# Mehler propagation and the transient energy of a Gaussian

A particle of mass $m$ moves in the potential $\tfrac12m\omega^2X^2$. We use the scaled coordinate $x=\sqrt{m/\hbar}\,X$ and divide every energy by $\hbar$, so that energies are frequencies until Problem 8 restores the units. The Hamiltonian is then

$$H=-\frac12\frac{\partial^2}{\partial x^2}+\frac12\omega^2x^2 .$$

Its eigenvalues are $\varepsilon_n=(n+\tfrac12)\omega$ with $n=0,1,2,\dots$, and its normalised eigenfunctions $\phi_n$ have parity $(-1)^n$.

A projector method applies $e^{-\tau H}$ to a trial function $\psi_T$, where $\tau\ge0$ is the imaginary time. Our trial function is a Gaussian with parameter $\alpha>0$, and the projected function $\psi=e^{-\tau H}\psi_T$ obeys

$$-\frac{\partial\psi}{\partial\tau}=H\psi,\qquad \psi(x,0)=\psi_T(x)=e^{-\alpha x^2/2}. \tag{1}$$

The mixed energy, called the transient energy when followed as a function of $\tau$, is defined by

$$E(\tau)=\frac{\langle\psi_T|H|\psi(\tau)\rangle}{\langle\psi_T|\psi(\tau)\rangle}. \tag{2}$$

A dot denotes $\partial/\partial\tau$ and a prime denotes $\partial/\partial x$.

## Problem 1. A Gaussian stays Gaussian

Find the equations that $N(\tau)$ and $a(\tau)$ must obey for $\psi=N e^{-ax^2/2}$ to solve (1).

**Solution.** Two differentiations give $\psi''=(a^2x^2-a)\psi$, and hence

$$H\psi=\left[\frac a2+\frac{\omega^2-a^2}{2}\,x^2\right]\psi. \tag{3}$$

> **Predict.** The time derivative has to reproduce this bracket. Which powers of $x$ will it contain, and how many equations will follow?

The time derivative is

$$-\dot\psi=\left[-\frac{\dot N}{N}+\frac{\dot a}{2}\,x^2\right]\psi .$$

It contains the same two powers, $x^0$ and $x^2$. Matching their coefficients gives two equations for the two unknown functions:

$$\dot a=\omega^2-a^2,\qquad \frac{\dot N}{N}=-\frac a2, \tag{4}$$

with $a(0)=\alpha$ and $N(0)=1$. A Gaussian wider than the ground state has $a<\omega$, so $a$ grows and the function narrows. A narrower one has $a>\omega$ and spreads. At $a=\omega$ the shape is stationary and the amplitude decays as $e^{-\omega\tau/2}$, which identifies the ground state and its energy.

## Problem 2. The width at any time

Solve (4), and find the rate at which $a$ approaches $\omega$.

**Solution.** The equation for $a$ is a Riccati equation, with a term quadratic in the unknown.

> **Predict.** Put $a=\dot u/u$. What happens to the quadratic term?

The substitution gives $\dot a=\ddot u/u-a^2$, so the quadratic term cancels and leaves $\ddot u=\omega^2u$. With $u(0)=1$ and $\dot u(0)=\alpha$,

$$u(\tau)=\cosh\omega\tau+\frac{\alpha}{\omega}\sinh\omega\tau .$$

This function is positive for all $\tau\ge0$. The amplitude equation becomes $\dot N/N=-\dot u/(2u)$, and therefore

$$a(\tau)=\omega\,\frac{\alpha+\omega\tanh\omega\tau}{\omega+\alpha\tanh\omega\tau},\qquad N(\tau)=u^{-1/2}. \tag{5}$$

To display the rate, define the mismatch $q$ and its decayed value $p$:

$$q=\frac{\omega-\alpha}{\omega+\alpha},\qquad p=q\,e^{-2\omega\tau}.$$

Since $\alpha$ and $\omega$ are positive, $|q|<1$. Writing the hyperbolic functions as exponentials gives $u=\frac{\omega+\alpha}{2\omega}e^{\omega\tau}(1+p)$, and its logarithmic derivative is

$$a=\omega\,\frac{1-p}{1+p}. \tag{6}$$

Thus $a-\omega=-2\omega p/(1+p)$. The deviation keeps its sign and decays at long times as $e^{-2\omega\tau}$.

## Problem 3. Mehler's kernel

The kernel $G(x,y;\tau)=\langle x|e^{-\tau H}|y\rangle$ solves $-\dot G=HG$ in the variable $x$ and starts as $\delta(x-y)$. Find it in the symmetric form

$$G=C\exp\left[-\tfrac12A(x^2+y^2)+Bxy\right],$$

where $A$, $B$ and $C$ depend on $\tau$. Then use it to propagate $\psi_T$.

**Solution.** We have $G''=[(By-Ax)^2-A]G$. Matching the coefficients of $x^2$, $y^2$, $xy$ and the constant term gives

$$\dot A=\omega^2-A^2,\qquad \dot A=-B^2,\qquad \dot B=-AB,\qquad \frac{\dot C}{C}=-\frac A2 .$$

> **Predict.** The first equation has the form of (4). Which initial value in (5) describes a function of zero width?

Zero width corresponds to $\alpha\to\infty$, which gives $A=\omega\coth\omega\tau$. The second equation is then solved by $B=\omega/\sinh\omega\tau$, and this $B$ also satisfies the third. The fourth makes $C$ proportional to $\sqrt B$.

To fix the constant, write the exponent as $-\tfrac12B(x-y)^2-\tfrac12(A-B)(x^2+y^2)$. As $\tau\to0$, $B$ grows as $1/\tau$ while $A-B=\omega\tanh(\omega\tau/2)$ vanishes. The kernel therefore tends to $\delta(x-y)$ if $C=\sqrt{B/2\pi}$. The result is Mehler's kernel,

$$G=\sqrt{\frac{\omega}{2\pi\sinh\omega\tau}}\,\exp\left[-\frac{\omega\left[(x^2+y^2)\cosh\omega\tau-2xy\right]}{2\sinh\omega\tau}\right]. \tag{7}$$

Completing the square in $y$ gives

$$\int_{-\infty}^{\infty}G\,e^{-\alpha y^2/2}\,dy=\sqrt{\frac{B}{A+\alpha}}\,\exp\left[-\frac{x^2}{2}\left(A-\frac{B^2}{A+\alpha}\right)\right].$$

Here $B/(A+\alpha)=1/u$. Because $A^2-B^2=\omega^2$, the round bracket equals $(\omega^2+\alpha A)/(A+\alpha)$, which is the $a(\tau)$ of (5). The kernel reproduces both the amplitude and the width found in Problem 2.

## Problem 4. The mixed energy

Evaluate (2) in closed form, and find its values at $\tau=0$ and $\tau\to\infty$.

**Solution.** Since $H$ is Hermitian, it may act to the left on $\psi_T$. The mixed energy is then the average of the local energy $E_L=H\psi_T/\psi_T$ over the distribution $f=\psi_T\psi$, normalised to unit area. Equation (3) with $a=\alpha$ gives

$$E_L(x)=\frac\alpha2+\frac{\omega^2-\alpha^2}{2}\,x^2 .$$

> **Predict.** The average needs the variance of $f$. Is it $1/(2a)$, $1/(2\alpha)$, or neither?

It is neither for $a\ne\alpha$, because $f$ contains one factor of each Gaussian. From $f=Ne^{-(\alpha+a)x^2/2}$ the variance is

$$s=\langle x^2\rangle=\frac{1}{\alpha+a}.$$

The amplitude $N$ cancels in the average, and we obtain

$$\boxed{E(\tau)=\frac\alpha2+\frac{\omega^2-\alpha^2}{2\,[\alpha+a(\tau)]}} \tag{8}$$

At $\tau=0$ we have $a=\alpha$, and (8) becomes the variational energy of the trial function,

$$E_V(\alpha)=\frac\alpha4+\frac{\omega^2}{4\alpha}. \tag{9}$$

As $\tau\to\infty$ we have $a\to\omega$, and $E\to\alpha/2+(\omega-\alpha)/2=\omega/2$ for every $\alpha$. The variance tends to $1/(\alpha+\omega)$, whereas the ground-state density $\phi_0^2$ has variance $1/(2\omega)$. For $\alpha\ne\omega$ the mixed distribution thus gives the ground-state energy while retaining a width that depends on the trial function.

## Problem 5. The approach to the ground-state energy

Express the excess $\Delta(\tau)=E(\tau)-\omega/2$ through $q$. Find the time at which it falls to a tolerance $\delta$, given $0<\delta<\Delta(0)$.

**Solution.** Over a common denominator, (8) reads

$$E=\frac{\omega^2+\alpha a}{2(\alpha+a)} .$$

> **Predict.** Compare the trial functions with $\alpha=2\omega$ and $\alpha=\omega/2$. Which has the lower energy after a given projection time?

Insert (6) and its initial value $\alpha=\omega(1-q)/(1+q)$:

$$\omega^2+\alpha a=\frac{2\omega^2(1+qp)}{(1+q)(1+p)},\qquad \alpha+a=\frac{2\omega(1-qp)}{(1+q)(1+p)} .$$

Their ratio gives $E=\tfrac12\omega(1+qp)/(1-qp)$. With $qp=q^2e^{-2\omega\tau}$,

$$\boxed{\Delta(\tau)=\frac{\omega\,q^2e^{-2\omega\tau}}{1-q^2e^{-2\omega\tau}}} \tag{10}$$

The two trial functions of the question have $q=-1/3$ and $q=1/3$. Since (10) depends on $q^2$, their energies agree at every time, starting from $5\omega/8$.

For $q\ne0$ the excess is positive and falls monotonically, with the long-time form $\omega q^2e^{-2\omega\tau}$. The trial function sets the prefactor and the potential sets the rate. The denominator of (10) increases with $\tau$, so

$$\Delta(\tau)\le\Delta(0)\,e^{-2\omega\tau}. \tag{11}$$

Setting $\Delta=\delta$ gives $q^2e^{-2\omega\tau}=\delta/(\omega+\delta)$, and the projection time is

$$\tau_\delta=\frac{1}{2\omega}\ln\left[q^2\left(1+\frac\omega\delta\right)\right]. \tag{12}$$

## Problem 6. The states behind the decay

The first excited state lies $\omega$ above the ground state, yet (10) decays at the rate $2\omega$. Explain this by finding the weights $P_n=|\langle\phi_n|\psi_T\rangle|^2/\langle\psi_T|\psi_T\rangle$.

**Solution.** Expanding $\psi_T$ in eigenfunctions gives the overlap

$$S(\tau)=\frac{\langle\psi_T|e^{-\tau H}|\psi_T\rangle}{\langle\psi_T|\psi_T\rangle}=\sum_nP_n\,e^{-\varepsilon_n\tau},$$

and the definition (2) is equivalent to $E=-\dot S/S$.

> **Predict.** The trial function is even in $x$. Which exponentials will be missing from $S$?

The numerator of $S$ is $u^{-1/2}\sqrt{2\pi/(\alpha+a)}$ and the denominator is $\sqrt{\pi/\alpha}$, so $S^2=2\alpha/[u(\alpha+a)]$. The expressions for $u$ and $\alpha+a$ from Problems 2 and 5 give

$$u(\alpha+a)=\frac{(\omega+\alpha)^2}{2\omega}\,e^{\omega\tau}(1-qp).$$

Using $4\alpha\omega/(\omega+\alpha)^2=1-q^2$, we find

$$S(\tau)=e^{-\omega\tau/2}\sqrt{\frac{1-q^2}{1-q^2e^{-2\omega\tau}}}\,.$$

The binomial series $(1-z)^{-1/2}=\sum_{j\ge0}\binom{2j}{j}(z/4)^j$ converges for $z=q^2e^{-2\omega\tau}<1$. Comparing exponentials yields

$$P_{2j}=\sqrt{1-q^2}\,\binom{2j}{j}\left(\frac q2\right)^{2j},\qquad P_{2j+1}=0 .$$

The odd states are absent, as parity requires. For $q\ne0$ the lowest excited state present is $n=2$, with $P_2/P_0=q^2/2$. Its leading contribution to the excess is

$$\frac{P_2}{P_0}(\varepsilon_2-\varepsilon_0)\,e^{-(\varepsilon_2-\varepsilon_0)\tau}=\omega q^2e^{-2\omega\tau},$$

which is the long-time form of (10), including its prefactor.

## Problem 7. The same rate from walkers

Importance-sampled diffusion Monte Carlo represents $f=\psi_T\psi$ by weighted random walkers. For continuous time and an infinite ensemble, derive the equation for $f$ and recover the rate $2\omega$ from the variance $s$.

**Solution.** Define the drift velocity $v=\psi_T'/\psi_T=-\alpha x$. Differentiating $\psi=f/\psi_T$ twice gives

$$\psi_T\psi''=f''-2(vf)'+(v^2+v')f .$$

The local energy is $E_L=-\tfrac12(v^2+v')+\tfrac12\omega^2x^2$. Multiplying (1) by $\psi_T$ therefore yields

$$\dot f=\tfrac12f''+(\alpha xf)'-E_Lf .$$

The three terms describe diffusion with coefficient $1/2$, drift towards the origin, and a change of weight, or branching, at the rate $-E_L$. Multiply by $x^2$, integrate by parts, and allow for the changing area under $f$:

$$\dot s=1-2\alpha s-\left(\langle x^2E_L\rangle-\langle x^2\rangle\langle E_L\rangle\right).$$

> **Predict.** Without the last term, $s$ would relax at the rate $2\alpha$. What must branching contribute?

For a Gaussian, $\langle x^4\rangle-\langle x^2\rangle^2=2s^2$, so the equation closes:

$$\dot s=1-2\alpha s-(\omega^2-\alpha^2)s^2 .$$

The right side vanishes at $s=1/(\alpha+\omega)$, and its slope there is $-2\alpha-2(\omega-\alpha)$. Drift contributes $2\alpha$ to the relaxation rate, and branching contributes $2(\omega-\alpha)$. Their sum is $2\omega$. Since $E$ is linear in $s$, the energy relaxes at this same rate.

## Problem 8. Hydrogen in a tetrahedral site of niobium

A hydrogen atom of mass $m=$ 1.008 amu occupies a tetrahedral site in a niobium wiring line. Niobium is body-centred cubic, as listed in the compilation by Blaschke. With cube edge $\ell$ and a metal atom at the origin, the site is at $\ell(\tfrac12,0,\tfrac14)$.

As a model, clamp the metal atoms and join the hydrogen to its four nearest neighbours by springs that are unstretched at the site. Give each spring the assumed constant $k=$ 4 eV/Å$^2$, and define the potential as the part of the spring energy quadratic in the displacement. All numbers below belong to this model. Find the frequencies and the zero-point energy.

**Solution.** Seen from the site, the neighbours lie at $\ell(\pm\tfrac12,0,-\tfrac14)$ and $\ell(0,\pm\tfrac12,\tfrac14)$. The unit vectors $\mathbf n_j$ towards them are $(\pm2,0,-1)/\sqrt5$ and $(0,\pm2,1)/\sqrt5$. A displacement $\mathbf r=(X,Y,Z)$ changes the length of spring $j$ by $-\mathbf n_j\cdot\mathbf r$ to first order.

> **Predict.** From these four vectors, which direction is the softest, and which two are equivalent?

The cross terms cancel in the sum over springs, leaving

$$V=\frac k2\sum_j(\mathbf n_j\cdot\mathbf r)^2=\frac k2\left[\frac85(X^2+Y^2)+\frac45Z^2\right].$$

The $Z$ direction is the softest, and $X$ and $Y$ share one frequency:

$$\omega_z=\sqrt{\frac{4k}{5m}},\qquad \omega_\perp=\sqrt2\,\omega_z .$$

The quanta are $\hbar\omega_z=$ 115.2 meV and $\hbar\omega_\perp=$ 162.9 meV. The zero-point energy is

$$E_0=\tfrac12\hbar(\omega_z+2\omega_\perp)=\left(\tfrac12+\sqrt2\right)\hbar\omega_z,$$

which equals 220.5 meV. With units restored the projector is $e^{-\tau H/\hbar}$, and the time scale of the soft mode is $1/\omega_z=$ 5.71 fs.

## Problem 9. Projecting the hydrogen ground state

Use the isotropic trial function $\psi_T=\exp(-m\alpha r^2/2\hbar)$ in the model of Problem 8. Trial I takes the $\alpha$ that minimises the variational energy, and trial II takes $\alpha=\omega_z$. For each, find the transient energy and the time at which its excess over $E_0$ falls to $\delta=$ 0.01 meV.

**Solution.** The Hamiltonian is a sum over three directions and the trial function is a product. Each factor therefore follows (5) with its own frequency, and the mixed energies add. Summing (9) with $\omega_z^2+2\omega_\perp^2=5\omega_z^2$ gives

$$E_V=\hbar\left(\frac{3\alpha}{4}+\frac{5\omega_z^2}{4\alpha}\right).$$

The minimum lies at $\alpha=\sqrt{5/3}\,\omega_z$. Trial I thus starts at $\tfrac12\sqrt{15}\,\hbar\omega_z=$ 223.1 meV, and trial II starts at $2\hbar\omega_z=$ 230.4 meV.

> **Predict.** Trial I starts closer to $E_0$. Will it also reach the tolerance first?

Summing (10) over the three directions gives the excess $\Delta=E-E_0$:

$$\Delta(\tau)=\frac{\hbar\omega_z\,q_z^2e^{-2\omega_z\tau}}{1-q_z^2e^{-2\omega_z\tau}}+\frac{2\hbar\omega_\perp\,q_\perp^2e^{-2\omega_\perp\tau}}{1-q_\perp^2e^{-2\omega_\perp\tau}}. \tag{13}$$

Trial I is too narrow along $Z$ and too wide across it, with $q_z=$ −0.127 and $q_\perp=$ 0.0455. Trial II has $q_z=0$ and $q_\perp=$ 0.172. The table gives the width parameter $a_z$ of trial I from (5), and both excesses from (13).

| $\omega_z\tau$ | $\tau$ (fs) | $\hbar a_z$, trial I (meV) | $\Delta_{\rm I}$ (meV) | $\Delta_{\rm II}$ (meV) |
|---|---|---|---|---|
| 0 | 0 | 148.7 | 2.57 | 9.88 |
| 1 | 5.71 | 119.2 | 0.292 | 0.568 |
| 2 | 11.4 | 115.7 | 0.0364 | 0.0335 |
| 3 | 17.1 | 115.3 | 0.00475 | 0.00198 |

For trial I both terms of (13) are positive, so the time needed by the $Z$ term alone is a lower bound. Equation (12), with $\hbar\omega_z/\delta$ in place of $\omega/\delta$, puts this bound at 14.9 fs. Applying (11) to each term and using $\omega_\perp>\omega_z$ gives $\Delta_{\rm I}(\tau)\le\Delta_{\rm I}(0)e^{-2\omega_z\tau}$. The upper bound is therefore $\ln[\Delta_{\rm I}(0)/\delta]/(2\omega_z)=$ 15.8 fs. Solving $\Delta_{\rm I}=\delta$ numerically between these bounds gives 15.0 fs.

For trial II the $Z$ term vanishes, and each transverse direction must reach $\delta/2$. Equation (12) becomes

$$\tau_\delta=\frac{1}{2\omega_\perp}\ln\left[q_\perp^2\left(1+\frac{2\hbar\omega_\perp}{\delta}\right)\right],$$

which equals 13.9 fs. Trial II reaches the tolerance first, although its variational energy is higher. The two transients cross at $\tau=$ 10.8 fs, where the excess is 0.0454 meV.

At long times $\Delta_{\rm I}$ decays at the rate $2\omega_z$. Trial II contains no excitation of the soft mode, so $\Delta_{\rm II}$ decays at the rate $2\omega_\perp$, which is larger by the factor $\sqrt2$.

The excess $\Delta$ of (13) is plotted on a logarithmic scale against $\tau$ for both trial functions, with $\hbar\omega_z=$ 115.2 meV. Trial II starts higher but falls more steeply, and passes below trial I at 10.8 fs. It meets the tolerance $\delta=$ 0.01 meV at 13.9 fs, whereas trial I needs 15.0 fs.

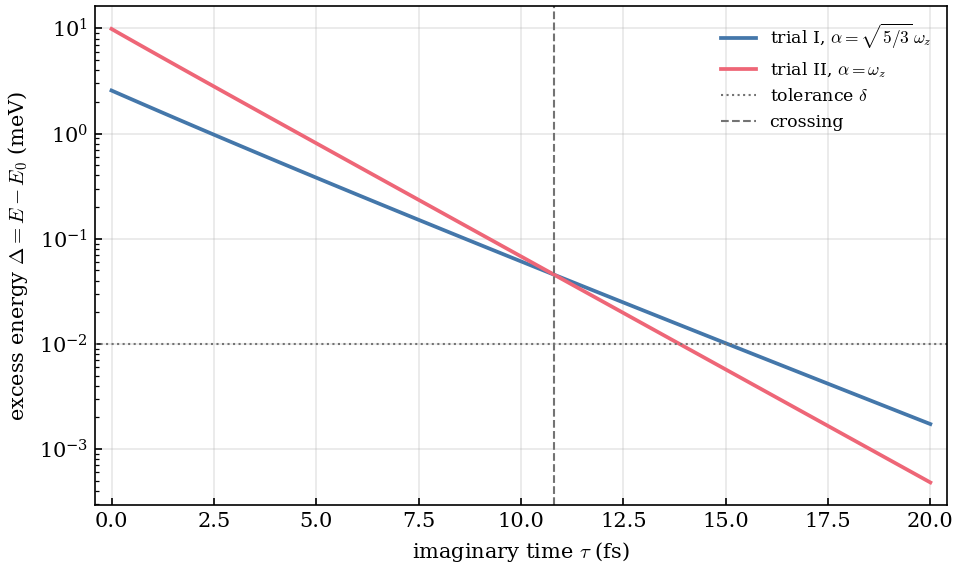

